# Long jumps and the underdamped diffusivity

## Result

An atom of mass $m$ moves along $x$ in the periodic potential
$$V(x)=E\sin^2(\pi x/a)=\tfrac12E\,[1-\cos(2\pi x/a)],$$
with barrier $E$ and period $a$. For friction rate $\gamma\to0$, followed by $E/kT\to\infty$,
$$D=\frac{\pi kT}{2m\gamma}\,e^{-E/kT},\qquad \Gamma=\frac{4\gamma E}{\pi kT}\,e^{-E/kT},\qquad \langle l^2\rangle=\frac{\pi^2(kT)^2}{4mE\gamma^2}.$$
These satisfy $D=\tfrac12\Gamma\langle l^2\rangle$. The escape rate falls as $\gamma$, the mean square jump length grows as $\gamma^{-2}$, and $D$ grows as $\gamma^{-1}$. The period $a$ does not enter $D$.

**Conventions.** The equation of motion is $m\ddot x=-V'(x)-m\gamma\dot x+\xi(t)$, with Gaussian white noise $\langle\xi(t)\xi(t')\rangle=2m\gamma kT\,\delta(t-t')$. The energy is $\varepsilon=\tfrac12mv^2+V$, and $\beta=1/kT$, $b=E/kT$. The diffusivity is defined by $\langle[x(t)-x(0)]^2\rangle\to2Dt$.

An atom is trapped for $\varepsilon<E$ and running for $\varepsilon>E$. An *excursion* starts when an atom coming from $\varepsilon=E/2$ first reaches $E$, and it ends when the energy has fallen back to $E/2$. Its net displacement is the jump length $l$. The rate $\Gamma$ is the inverse mean time from $E/2$ to $E$ and counts both directions together.

## Problem 1. Action and frequency

Show that the action of one passage over a period at the barrier energy, and the frequency at the well bottom, are
$$S(E)=\int_0^a p\,dx=\frac{2a}{\pi}\sqrt{2mE},\qquad \nu_0=\frac1a\sqrt{\frac{E}{2m}}.$$

**Solution.** At $\varepsilon=E$ the momentum is $p=\sqrt{2m(E-V)}=\sqrt{2mE}\,|\cos(\pi x/a)|$. The mean of $|\cos|$ over a period is $2/\pi$, which gives $S(E)$.

At the bottom $V''(0)=2\pi^2E/a^2$, so $\nu_0=\frac{1}{2\pi}\sqrt{V''(0)/m}$ has the stated value.

A trapped orbit just below $E$ crosses the well forth and back, so its closed action is $I(E)=2S(E)$.

## Problem 2. Diffusion in energy

Let $J(\varepsilon)$ be the action of one cycle and $\tau=dJ/d\varepsilon$ its duration. A cycle is a closed orbit ($J=I$) for a trapped atom and the passage of one period ($J=S$) for a running one. Show that, when the energy changes little in a cycle, the mean rate of change of a function $f(\varepsilon)$ is
$$\mathcal Lf=\frac{\gamma kT}{\tau}\,e^{\beta\varepsilon}\frac{d}{d\varepsilon}\left[J\,e^{-\beta\varepsilon}\frac{df}{d\varepsilon}\right].$$

**Solution.** The conservative force leaves $\varepsilon$ unchanged. Friction and noise contribute
$$\gamma\left(-v\,\partial_v+\frac{kT}{m}\,\partial_v^2\right)f=\gamma\left[(kT-mv^2)f'+kT\,mv^2f''\right],$$
because $\partial_vf=mvf'$ and $\partial_v^2f=mf'+m^2v^2f''$. The time average of $mv^2$ over a cycle is $\frac1\tau\int p\,dx=J/\tau$. Inserting it and using $J'=\tau$ gives the stated form.

Near the barrier one passage therefore removes a mean energy $\gamma S$ by friction and adds a random part of variance $2\gamma kT\,S$. With
$$\delta=\frac{\gamma S(E)}{kT},$$
the random part has standard deviation $\sqrt{2\delta}\,kT$. The premise of small energy changes is $\sqrt{2\delta}\ll1$.

## Problem 3. Escape rate

Show that $\Gamma=2\delta\nu_0e^{-b}=\dfrac{4\gamma E}{\pi kT}e^{-b}$ for $b\to\infty$.

**Solution.** The mean time $t(\varepsilon)$ to reach $E$ obeys $\mathcal Lt=-1$ and $t(E)=0$. One integration from the well bottom, where $I=0$, gives
$$\gamma kT\,I\,e^{-\beta\varepsilon}\,t'=-\int_0^{\varepsilon}\tau e^{-\beta\varepsilon'}d\varepsilon'\;\to\;-\frac{kT}{\nu_0},$$
since the integral is dominated by energies of order $kT$ above the bottom, where $\tau\to1/\nu_0$. The second integration is dominated by energies within order $kT$ of $E$, where $I\to2S(E)$:
$$\frac1\Gamma=t(E/2)=\int_{E/2}^{E}\frac{e^{\beta\varepsilon}}{\gamma\nu_0I(\varepsilon)}\,d\varepsilon\;\to\;\frac{kT\,e^{b}}{2\gamma\nu_0S(E)}.$$
Problem 1 gives $S(E)\,\nu_0=2E/\pi$, hence the result.

## Problem 4. Mean square jump length

Show that $\langle l^2\rangle=\dfrac{2a^2}{\delta^2}=\dfrac{\pi^2(kT)^2}{4mE\gamma^2}$ for $b\to\infty$.

**Solution.** A running atom drifts with $u=\pm a/\tau$, and a trapped one has $u=0$. Let $\phi$ be the mean displacement still to come. It obeys $\mathcal L\phi=-u$.

By symmetry $\phi$ has opposite signs for the two directions and vanishes for trapped atoms, so $\phi(E)=0$ by continuity. For motion to the right, integration from $\varepsilon$ to infinity, with no current at infinity, gives
$$\gamma kT\,S\,e^{-\beta\varepsilon}\phi'=a\int_\varepsilon^\infty e^{-\beta\varepsilon'}d\varepsilon'\quad\Rightarrow\quad\phi'=\frac{a}{\gamma S(\varepsilon)}.$$

Let $w$ be the mean square of the displacement still to come. In a short time $dt$ the square gains $2u\phi\,dt$, so $\mathcal Lw=-2u\phi$. The product $u\phi$ is the same for both directions. Within order $kT$ of the barrier $S\to S(E)$, so $\phi\to a(\varepsilon-E)/[\gamma S(E)]$, and integration from $E$ to infinity gives
$$w'(E)=\frac{2a\,e^{\beta E}}{\gamma kT\,S(E)}\int_E^\infty e^{-\beta\varepsilon}\phi\,d\varepsilon=\frac{2a^2kT}{\gamma^2S(E)^2}.$$

At $E$ the current $Je^{-\beta\varepsilon}w'$ of the trapped orbits equals the sum over the two running directions. Since $I(E)=2S(E)$, $w'$ is continuous there. Below $E$ there is no source, so $Ie^{-\beta\varepsilon}w'$ is constant and $w'\to w'(E)\,e^{-\beta(E-\varepsilon)}$ near the barrier. With $w(E/2)=0$,
$$\langle l^2\rangle=w(E)\to kT\,w'(E)=2\left[\frac{a\,kT}{\gamma S(E)}\right]^2=\frac{2a^2}{\delta^2}.$$
Inserting $S(E)$ cancels $a$ and gives the second form.

## Problem 5. Diffusivity

Show that, for $\gamma\to0$ at any $b>0$,
$$D=\frac{kT}{m\gamma}K(b),\qquad K(b)=\frac{\sqrt\pi}{2}\,\frac{e^{-b/2}}{I_0(b/2)}\int_0^\infty\frac{e^{-y}\,dy}{\sqrt{b+y}\;\mathcal E\!\left(\frac{b}{b+y}\right)},$$
where $\mathcal E(\mu)=\int_0^{\pi/2}\sqrt{1-\mu\sin^2\theta}\,d\theta$ and $I_0$ is the modified Bessel function. Then derive the limit $b\to\infty$ and compare it with Problems 3 and 4.

**Solution.** The diffusivity is the time integral of the equilibrium velocity correlation, $D=\int_0^\infty\langle u(0)u(t)\rangle dt=\langle u\phi\rangle$. Each running direction has phase-space area $\tau\,d\varepsilon$ per period. With the partition function $Z$ of one period, and an integration by parts using $\phi(E)=0$,
$$D=\frac{2}{Z}\int_E^\infty\frac a\tau\,\phi\,\tau e^{-\beta\varepsilon}d\varepsilon=\frac{2a\,kT}{Z}\int_E^\infty\frac{a\,e^{-\beta\varepsilon}}{\gamma S(\varepsilon)}\,d\varepsilon.$$
The two integrals over a period are
$$Z=a\sqrt{2\pi mkT}\;e^{-b/2}I_0(b/2),\qquad S(\varepsilon)=\frac{2a}{\pi}\sqrt{2m\varepsilon}\;\mathcal E(E/\varepsilon).$$
Setting $\varepsilon=E+kT\,y$ gives $K(b)$. The period has cancelled, so $D$ is independent of $a$ at every $b$, at fixed $m$, $\gamma$, $E$ and $T$. For $b\to0$, $\mathcal E\to\pi/2$ and $K\to1$, which is the free-particle value $D=kT/(m\gamma)$.

For $b\to\infty$, $I_0(b/2)\to e^{b/2}/\sqrt{\pi b}$, $\mathcal E\to1$ and $\sqrt{b+y}\to\sqrt b$. Hence $K\to\frac\pi2e^{-b}$ and
$$D=\frac{\pi kT}{2m\gamma}\,e^{-E/kT}.$$
The product from Problems 3 and 4 is the same:
$$\frac12\Gamma\langle l^2\rangle=\frac12\cdot\frac{4\gamma E}{\pi kT}e^{-b}\cdot\frac{\pi^2(kT)^2}{4mE\gamma^2}=\frac{\pi kT}{2m\gamma}\,e^{-b}.$$

## Problem 6. Pd on W(211) and double jumps

A Pd adatom, of mass 106.42 amu, moves along a channel of a W(211) surface at 300 K. Model the channel by the cosine potential with an assumed barrier of 0.3 eV, an assumed period of 0.27 nm and an assumed friction rate of 10⁹ s⁻¹.

(a) Find $D$, $\Gamma$ and the root mean square jump length.

(b) Can the low-friction formulas describe an adatom that makes single and double jumps and no longer ones?

(c) In a made-up record, a fraction $p=$ 0.2 of the jumps are double and the rest single. By what factor do the double jumps raise $D$ at a fixed total jump rate?

**Solution.** (a) The model has $E/kT=$ 11.6 and $\delta=$ 0.00541. The random energy change per passage is 0.104 $kT$. The limiting formulas give:

| Quantity | Model value |
|---|---|
| $D$ | 3.36 × 10⁻¹⁰ m²/s |
| $\Gamma$ | 1.35 × 10⁵ s⁻¹ |
| $\langle l^2\rangle^{1/2}$ | 70.6 nm |
| $\langle l^2\rangle^{1/2}/a$ | 261 |

The finite-barrier formula of Problem 5 gives $D=$ 2.94 × 10⁻¹⁰ m²/s, which is 0.875 times the limiting value.

Compared with the limiting formula, the finite-barrier formula gives a smaller $D$ throughout the plotted range, and their ratio rises slowly towards 1 as $E/kT$ grows. Both are taken for $\gamma\to0$, where the ratio depends on $E/kT$ alone. The vertical line marks the Pd model at $E/kT=$ 11.6.

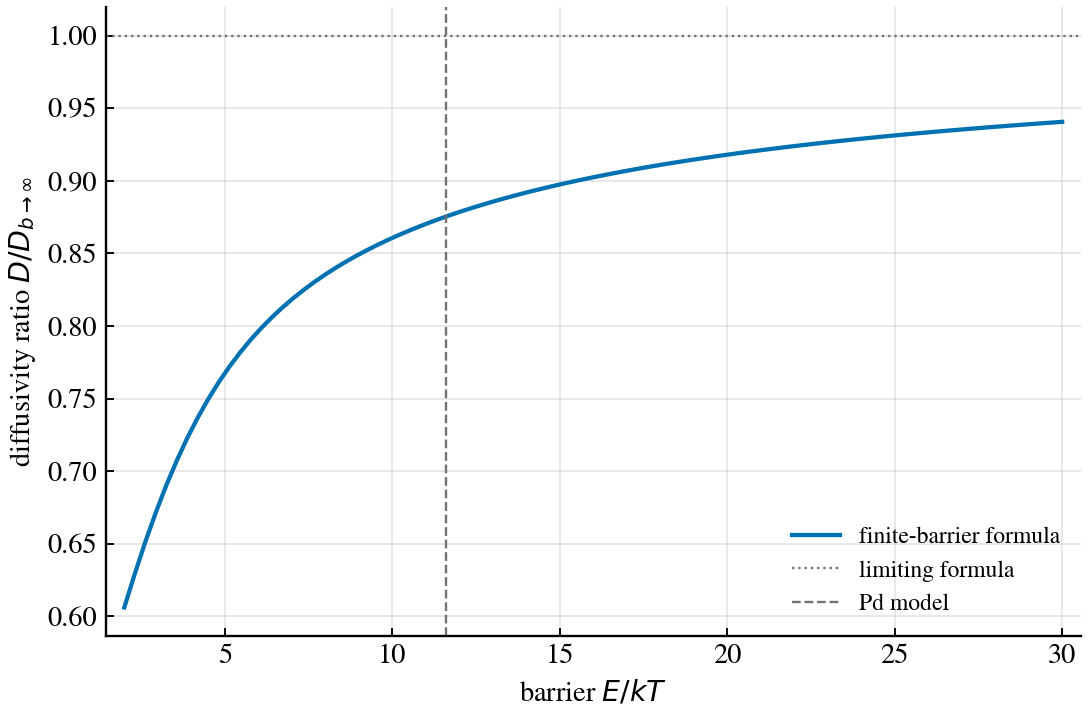

(b) No. If no displacement exceeds two periods, then $\langle l^2\rangle\le4a^2$. Setting $2a^2/\delta^2\le4a^2$ requires $\delta\ge1/\sqrt2$, which in this model means $\gamma\ge$ 1.31 × 10¹¹ s⁻¹. The random energy change per passage would then be at least $2^{1/4}kT$, which exceeds $kT$ and contradicts the premise $\sqrt{2\delta}\ll1$. A jump record that stops at double jumps therefore lies outside the energy-diffusion limit, whose jumps grow without bound as $\gamma\to0$.

(c) For such a record, let $\Gamma_c$ be the total rate of counted jumps in both directions, and let successive jumps be independent with both directions equally likely. Then
$$D=\tfrac12\Gamma_c\left[(1-p)a^2+p(2a)^2\right]=\tfrac12\Gamma_ca^2(1+3p).$$
The double jumps raise $D$ by the factor $1+3p=$ 1.60 over single jumps at the same $\Gamma_c$.